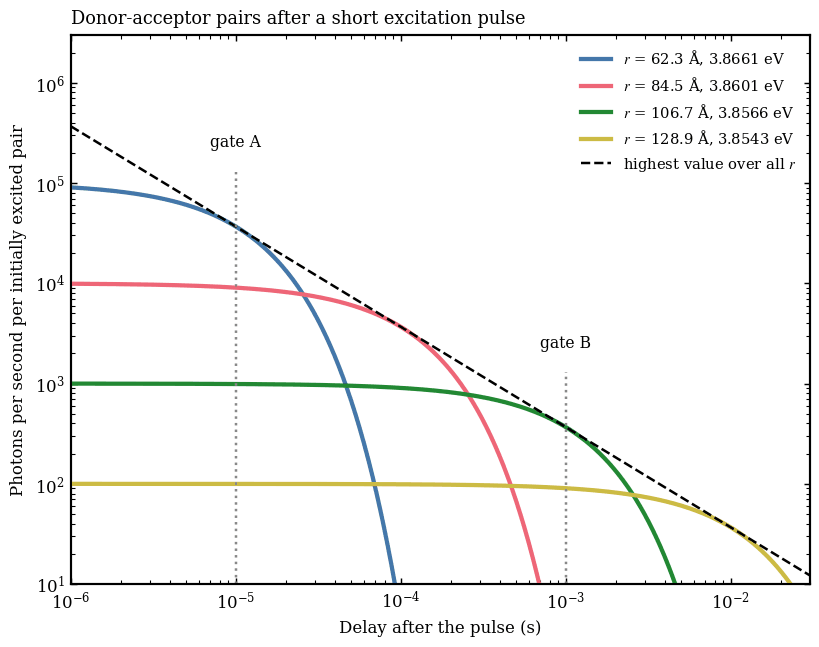

Let an isolated donor-acceptor pair at separation $r$ decay only radiatively, at rate $W=w_0e^{-2r/a}$, with $w_0$ the rate prefactor and $a=19.28$ Å the donor's effective Bohr radius (hydrogenic model, parameters close to those of β-Ga₂O₃). Which $r$ does a narrow gate at delay $t$ select?

Per initially excited pair, the emission is $I=We^{-Wt}$. At fixed $t$,

$$\frac{\partial I}{\partial W}=(1-Wt)\,e^{-Wt}=0\;\Rightarrow\; Wt=1,\quad r^*=\frac a2\ln(w_0t),\quad I^*=\frac1{et}.$$

With $x=Wt$, the relative response is $I/I^*=x\,e^{1-x}$. Delay therefore translates the window in $r$ without narrowing it.

**Test of position.** From gate A to gate B, $r^*$ should grow by $a\ln 10=44.4$ Å. Find the curve touching the dashed line at each gate and subtract their legend separations.

**Test of shape.** A pair ten times slower than the selected one should give $0.1\,e^{0.9}\approx0.25$ of its signal. Compare the touching curve with the next one below it, at both gates. A pair ten times faster should give only $10\,e^{-9}\approx0.001$: at gate B, the salmon curve has already left the frame.

The gate thus cuts close pairs sharply and distant ones softly. A measured spectrum also weights each $r$ by the number of pairs excited there.